# Direct and oxygen-mediated s–s hopping in a metal–oxygen–metal linkage

**Premises for all problems.** A linkage consists of an oxygen atom at the origin and two identical metal atoms at $\ell\,\mathbf n_1$ and $\ell\,\mathbf n_2$. Here $\ell$ is the bond length, and the unit vectors $\mathbf n_1$, $\mathbf n_2$ enclose the metal–oxygen–metal angle $\theta$, with $0<\theta\le\pi$. One electron on this isolated linkage is described by a tight-binding Hamiltonian $H$ with the following properties.

1. The basis consists of two identical metal orbitals $s_1$, $s_2$ and the oxygen orbitals $p_x$, $p_y$, $p_z$. These five orbitals are real and orthonormal.
2. Both s orbitals have the on-site energy $E_s$. The three p orbitals share the on-site energy $E_p$ and are not coupled to one another.
3. Matrix elements between different atoms have two-centre form: each is the element of an operator that depends on the two atoms concerned and is symmetric under rotations about their axis and reflections in planes containing it.
4. A hopping is the off-diagonal matrix element itself, with no minus sign taken out. The direct hopping is $t_{ss}=\langle s_1|H|s_2\rangle$.
5. The level separation $\Delta=E_s-E_p$ exceeds $|t_{ss}|$.

## Problem 1. Matrix elements and geometry

Find how the s–s and s–p matrix elements depend on the bond directions. Write down $H$ and express the metal–metal distance $R$ through $\ell$ and $\theta$.

**Solution.** An s orbital is unchanged by a rotation about its centre. By premise 3, a rigid rotation of the metal pair therefore leaves $\langle s_1|H|s_2\rangle$ unchanged. The direct hopping is a function $t_{ss}(R)$ of the distance, with no angular factor.

The p orbitals transform like the components of a vector: the orbital whose positive lobe points along a unit vector $\mathbf u$ is $p_{\mathbf u}=\sum_\alpha u_\alpha p_\alpha$, with $\alpha=x,y,z$. Define

$$V_{sp}=\langle s_i|H|p_{\mathbf n_i}\rangle ,$$

which is taken to be nonzero and is the same for both bonds because their lengths are equal. For $\mathbf u$ perpendicular to $\mathbf n_i$, reflect in the plane through the bond with normal $\mathbf u$. The orbital $p_{\mathbf u}$ changes sign, while $s_i$ and the operator do not, so this element vanishes. Resolving $p_\alpha$ along and across the bond then gives

$$\langle s_i|H|p_\alpha\rangle=V_{sp}\,n_{i\alpha}. \tag{1}$$

Choose the $x$ axis along the bisector of the angle, so that $\mathbf n_1=(C,S,0)$ and $\mathbf n_2=(C,-S,0)$, with $C=\cos(\theta/2)$ and $S=\sin(\theta/2)$. In the order $s_1,s_2,p_x,p_y,p_z$,

$$H=\begin{pmatrix}E_s&t_{ss}&V_{sp}C&V_{sp}S&0\\ t_{ss}&E_s&V_{sp}C&-V_{sp}S&0\\ V_{sp}C&V_{sp}C&E_p&0&0\\ V_{sp}S&-V_{sp}S&0&E_p&0\\ 0&0&0&0&E_p\end{pmatrix}. \tag{2}$$

The metal–metal distance is

$$R=\ell\,|\mathbf n_1-\mathbf n_2|=2\ell\sin(\theta/2). \tag{3}$$

## Problem 2. Eliminating the oxygen orbitals

Reduce the eigenvalue problem at an energy $E\ne E_p$ to one for the two metal amplitudes. Identify the effective hopping and determine the sign of its oxygen-mediated part for $E>E_p$.

**Solution.** Let $a_1$, $a_2$ be the s amplitudes, and collect the p amplitudes in a vector $\mathbf b$. With (1), the Schrödinger equation reads

$$(E-E_s)\,a_1=t_{ss}\,a_2+V_{sp}\,\mathbf n_1\cdot\mathbf b ,$$

$$(E-E_s)\,a_2=t_{ss}\,a_1+V_{sp}\,\mathbf n_2\cdot\mathbf b ,$$

$$(E-E_p)\,\mathbf b=V_{sp}\,(a_1\mathbf n_1+a_2\mathbf n_2).$$

Divide the last equation by $E-E_p$ and insert $\mathbf b$ into the first. Since $\mathbf n_1\cdot\mathbf n_1=1$ and $\mathbf n_1\cdot\mathbf n_2=\cos\theta$,

$$(E-E_s)\,a_1=t_{ss}\,a_2+\frac{V_{sp}^2}{E-E_p}\,(a_1+a_2\cos\theta).$$

The second equation gives the same with the indexes exchanged. The metal amplitudes thus obey

$$\begin{pmatrix}\varepsilon(E)&t_{\rm eff}(E)\\ t_{\rm eff}(E)&\varepsilon(E)\end{pmatrix}\begin{pmatrix}a_1\\a_2\end{pmatrix}=E\begin{pmatrix}a_1\\a_2\end{pmatrix},\qquad \varepsilon(E)=E_s+\frac{V_{sp}^2}{E-E_p}, \tag{4}$$

with the effective hopping

$$\boxed{t_{\rm eff}(E)=t_{ss}(R)+\frac{V_{sp}^2\cos\theta}{E-E_p}} \tag{5}$$

No expansion in $V_{sp}$ has been made. The bond directions enter through scalar products, so linkages with equal $\ell$ and $\theta$ have the same $t_{\rm eff}$ whatever their orientation in an amorphous network.

The second term of (5) is the mediated part, $t_{\rm med}$. According to (2), the path through $p_x$ contributes $V_{sp}^2C^2$ to its numerator and the path through $p_y$ contributes $-V_{sp}^2S^2$. The angular factor $\cos\theta=C^2-S^2$ is the interference of these two paths. For $E>E_p$, $t_{\rm med}$ is positive at acute angles, zero at $\theta=\pi/2$ and negative at obtuse angles. It reaches $-V_{sp}^2/(E-E_p)$ for the straight linkage.

## Problem 3. The levels in closed form

Diagonalise (2) with the help of the mirror that exchanges the metal atoms. Show that the levels above $E_p$ satisfy (4).

**Solution.** Form $s_\pm=(s_1\pm s_2)/\sqrt2$, with the diagonal energies $E_s\pm t_{ss}$. The even combination $s_+$ couples to $p_x$ with the element $\sqrt2\,V_{sp}C$. The odd combination $s_-$ couples to $p_y$ with the element $\sqrt2\,V_{sp}S$. The orbital $p_z$ is uncoupled and stays at $E_p$.

Because $2C^2=1+\cos\theta$ and $2S^2=1-\cos\theta$, the two $2\times2$ blocks have the secular equations

$$(E-E_s\mp t_{ss})(E-E_p)=V_{sp}^2\,(1\pm\cos\theta). \tag{6}$$

Each is a quadratic in $E-E_p$. Its roots have the sum $\Delta\pm t_{ss}$, which is positive by premise 5, and the product $-V_{sp}^2(1\pm\cos\theta)$, which is negative or zero. Each block therefore has one level above $E_p$:

$$E_\pm=E_p+\tfrac12\left[\Delta\pm t_{ss}+\sqrt{(\Delta\pm t_{ss})^2+4V_{sp}^2(1\pm\cos\theta)}\right]. \tag{7}$$

The label $+$ denotes the even level and $-$ the odd level. Dividing (6) by $E_\pm-E_p$ gives

$$E_\pm=\varepsilon(E_\pm)\pm t_{\rm eff}(E_\pm), \tag{8}$$

which is (4) with $a_2=\pm a_1$.

## Problem 4. Reference energy and level splitting

The hopping (5) depends on energy. Define $E_0>E_p$ by $E_0=\varepsilon(E_0)$. (a) Find $E_0$. (b) Show that the sign of $t_{\rm eff}(E_0)$ fixes the order of the levels $E_\pm$. (c) Find their splitting to first order in $t_{ss}$ and $\cos\theta$.

**Solution.** (a) The condition $(E_0-E_s)(E_0-E_p)=V_{sp}^2$ is the secular equation of a single metal–oxygen bond. Its upper root is

$$E_0=E_p+\tfrac12\left[\Delta+\sqrt{\Delta^2+4V_{sp}^2}\right], \tag{9}$$

which does not depend on $\theta$. Write $\tau$ for the effective hopping at this energy:

$$\tau=t_{\rm eff}(E_0)=t_{ss}(R)+A\cos\theta,\qquad A=\frac{V_{sp}^2}{E_0-E_p}>0 . \tag{10}$$

(b) The functions

$$g_\pm(E)=E-E_s\mp t_{ss}-\frac{V_{sp}^2(1\pm\cos\theta)}{E-E_p}$$

increase with $E$ for $E>E_p$ and vanish at $E_\pm$. At the reference energy, $g_\pm(E_0)=\mp\tau$. For $\tau<0$ it follows that $E_+<E_0<E_-$. For $\tau>0$ the order is reversed, and for $\tau=0$ both levels coincide with $E_0$.

(c) Multiply both $t_{ss}$ and $\cos\theta$ by a parameter $\eta$, and let $E(\eta)$ be the root above $E_p$ of

$$E-\varepsilon(E)=\eta\,t_{\rm eff}(E).$$

Then $E(0)=E_0$ and, by (8), $E(\pm1)=E_\pm$. Differentiation at $\eta=0$ gives

$$\left[1+\frac{V_{sp}^2}{(E_0-E_p)^2}\right]\frac{dE}{d\eta}=\tau .$$

Even powers of $\eta$ cancel in $E(1)-E(-1)$. Up to terms of third order in $t_{ss}$ and $\cos\theta$, therefore,

$$E_+-E_-\simeq2Z\tau,\qquad Z=\left[1+\frac{V_{sp}^2}{(E_0-E_p)^2}\right]^{-1}. \tag{11}$$

In the single-bond state at $E_0$, the ratio of the p amplitude to the s amplitude is $V_{sp}/(E_0-E_p)$. Hence $Z$ is the weight of that state on the metal, and this weight reduces the splitting below $2|\tau|$ at first order.

## Problem 5. Bending at fixed bond length

Assume the distance law

$$t_{ss}(R)=-t_0\,e^{-(R-R_0)/\lambda}, \tag{12}$$

with $t_0>0$, a reference distance $R_0$ and a decay length $\lambda>0$. Hold $\ell$, $V_{sp}$, $E_s$ and $E_p$ fixed. (a) Find $d\tau/d\theta$. (b) For an ensemble of linkages with $\theta$ uniformly distributed between $\theta_0-w$ and $\theta_0+w$, find the mean and standard deviation of $t_{\rm med}=A\cos\theta$, and the standard deviation of $\tau$ to first order in $w$. Angles in the formulas are in radians.

**Solution.** (a) The direct term has no angular factor, but bending changes it through the distance (3), with $dR/d\theta=\ell\cos(\theta/2)$. Thus

$$\frac{d\tau}{d\theta}=\frac{\ell}{\lambda}\,|t_{ss}|\cos\frac\theta2-A\sin\theta=\cos\frac\theta2\left[\frac{\ell}{\lambda}\,|t_{ss}|-\frac{AR}{\ell}\right]. \tag{13}$$

For $\pi/2<\theta<\pi$ both parts of $\tau$ are negative and add in magnitude, while their slopes have opposite signs. Opening the angle weakens the direct part and strengthens the mediated part. The bracket in (13) decreases with $\theta$, because $|t_{ss}|$ falls and $R$ grows. If it is negative at $\theta=\pi/2$, then $|\tau|$ increases over the whole obtuse range.

(b) Integration over the interval of width $2w$ gives

$$\langle\cos\theta\rangle=\cos\theta_0\,\frac{\sin w}{w},\qquad \langle\cos^2\theta\rangle=\frac12+\cos2\theta_0\,\frac{\sin2w}{4w}.$$

The mean and the standard deviation of the mediated part are

$$\langle t_{\rm med}\rangle=A\cos\theta_0\,\frac{\sin w}{w},\qquad \sigma_{\rm med}=A\sqrt{\langle\cos^2\theta\rangle-\langle\cos\theta\rangle^2}. \tag{14}$$

The angle has the variance $w^2/3$. Linearising $\tau$ about $\theta_0$ gives

$$\sigma_\tau\simeq\frac{w}{\sqrt3}\left|\frac{d\tau}{d\theta}\right|_{\theta_0}. \tag{15}$$

Both parts of $\tau$ vary with the same angle, so their slopes are added with their signs before the magnitude is taken.

## Problem 6. A Cd–O–Cd linkage at 100°

Model a Cd–O–Cd linkage in an amorphous cadmium oxide alloy by two Cd 5s orbitals and the O 2p orbitals, with $\theta$ = 100°. Use the following assumed parameters; all results that depend on them are those of the model.

| Assumed parameter | Value |
|---|---|
| Bond length $\ell$ | 2.3 Å |
| Level separation $\Delta$ | 4.0 eV |
| Coupling $V_{sp}$ | 2.5 eV |
| Direct hopping scale $t_0$ | 0.5 eV |
| Reference distance $R_0$ | 3.5 Å |
| Decay length $\lambda$ | 1.0 Å |
| Half-width $w$ of the angle distribution | 10° |

(a) Find the direct, mediated and total hopping at $E_0$. (b) Find the levels $E_\pm$ and test (11). (c) Compare with other angles, and find the obtuse angle at which the two parts are equal. (d) Find the sensitivity to bending and the spread of the hopping about $\theta_0$ = 100°.

**Solution.** (a) Equation (3) gives $R$ = 3.52 Å, and (12) gives $t_{ss}$ = -0.488 eV, which satisfies premise 5. From (9) and (10), $E_0-E_p$ = 5.202 eV and $A$ = 1.202 eV. With $\cos\theta$ = -0.1736, the mediated part is $t_{\rm med}$ = -0.209 eV. The total is

$\tau$ = **-0.697 eV**.

The two parts have the same sign, and the direct part is the larger. The mediated part supplies 30 % of the total. It has 17.4 % of the value it takes in a straight linkage at the same energy and bond length; this fraction is $|\cos\theta|$ and is independent of the assumed parameters.

(b) Equation (7) places the even level 4.628 eV and the odd level 5.761 eV above $E_p$. The even level lies below $E_0$ and the odd level above it, as Problem 4(b) requires for $\tau<0$. Their difference is $E_+-E_-$ = -1.134 eV.

The metal weight is $Z$ = 0.812, so (11) gives $2Z\tau$ = -1.132 eV. This differs from the closed-form splitting by 0.12 %.

(c) Equations (3), (10) and (12) give, at fixed $\ell$:

| $\theta$ | $R$ (Å) | $t_{ss}$ (eV) | $t_{\rm med}$ (eV) | $\tau$ (eV) |
|---|---|---|---|---|
| 90° | 3.25 | -0.640 | 0 | -0.640 |
| 100° | 3.52 | -0.488 | -0.209 | -0.697 |
| 120° | 3.98 | -0.308 | -0.601 | -0.909 |
| 150° | 4.44 | -0.195 | -1.041 | -1.235 |
| 180° | 4.60 | -0.166 | -1.202 | -1.368 |

At $\theta=\pi/2$ the bracket in (13) equals -0.227 eV. It is negative, so $|\tau|$ increases all the way to the straight linkage, although the metal atoms move apart.

Over the obtuse range $|t_{ss}|$ falls, while $|t_{\rm med}|$ rises from zero and ends above it. The equation $t_{ss}=A\cos\theta$ therefore has one root there, at $\theta$ = 109.0°. The linkage at 100° lies on the side of this crossing where direct hopping dominates.

The comparison of angles in (c) is drawn below as continuous curves of $t_{ss}$, $t_{\rm med}$ and their sum $\tau$ from (10) and (12), at fixed $\ell$ = 2.3 Å and $A$ = 1.202 eV and with the assumed distance law. As the angle opens, the direct part weakens while the mediated part grows from zero and overtakes it at the marked angle of 109.0°. The growth outweighs the loss, so $|\tau|$ rises from 0.640 eV at the right angle to 1.368 eV in the straight linkage.

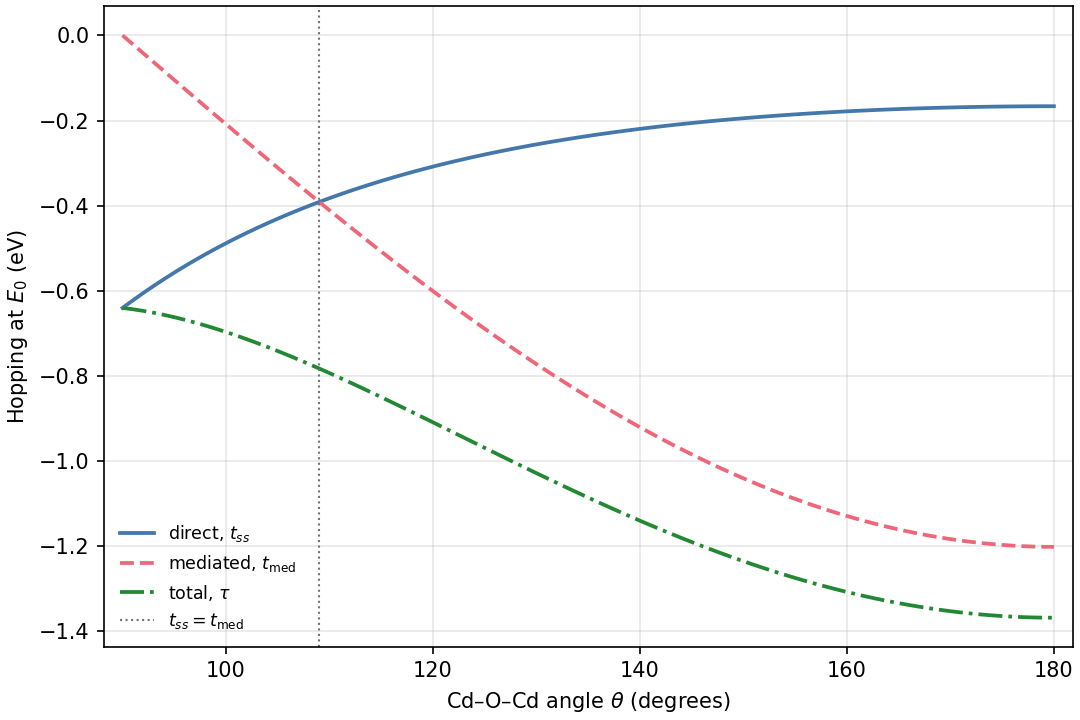

(d) The two terms of (13) are 12.6 meV per degree for the direct part and -20.7 meV per degree for the mediated part. Their sum is -8.1 meV per degree. The mediated part, though the smaller contribution to $\tau$, has the steeper slope and sets the sign of the response to bending.

For the assumed distribution, (14) gives $\langle t_{\rm med}\rangle$ = -0.208 eV and $\sigma_{\rm med}$ = 119 meV. Numerical integration over the same interval gives a standard deviation of 74 meV for the direct part and $\sigma_\tau$ = 45.5 meV for the total. The first-order formula (15) gives 46.5 meV.

The model Cd–O–Cd linkage at 100° thus has an effective hopping of -0.697 eV, to which the direct and oxygen-mediated paths contribute with the same sign. Their changes under bending partly cancel, so the spread of the total hopping is smaller than that of either part.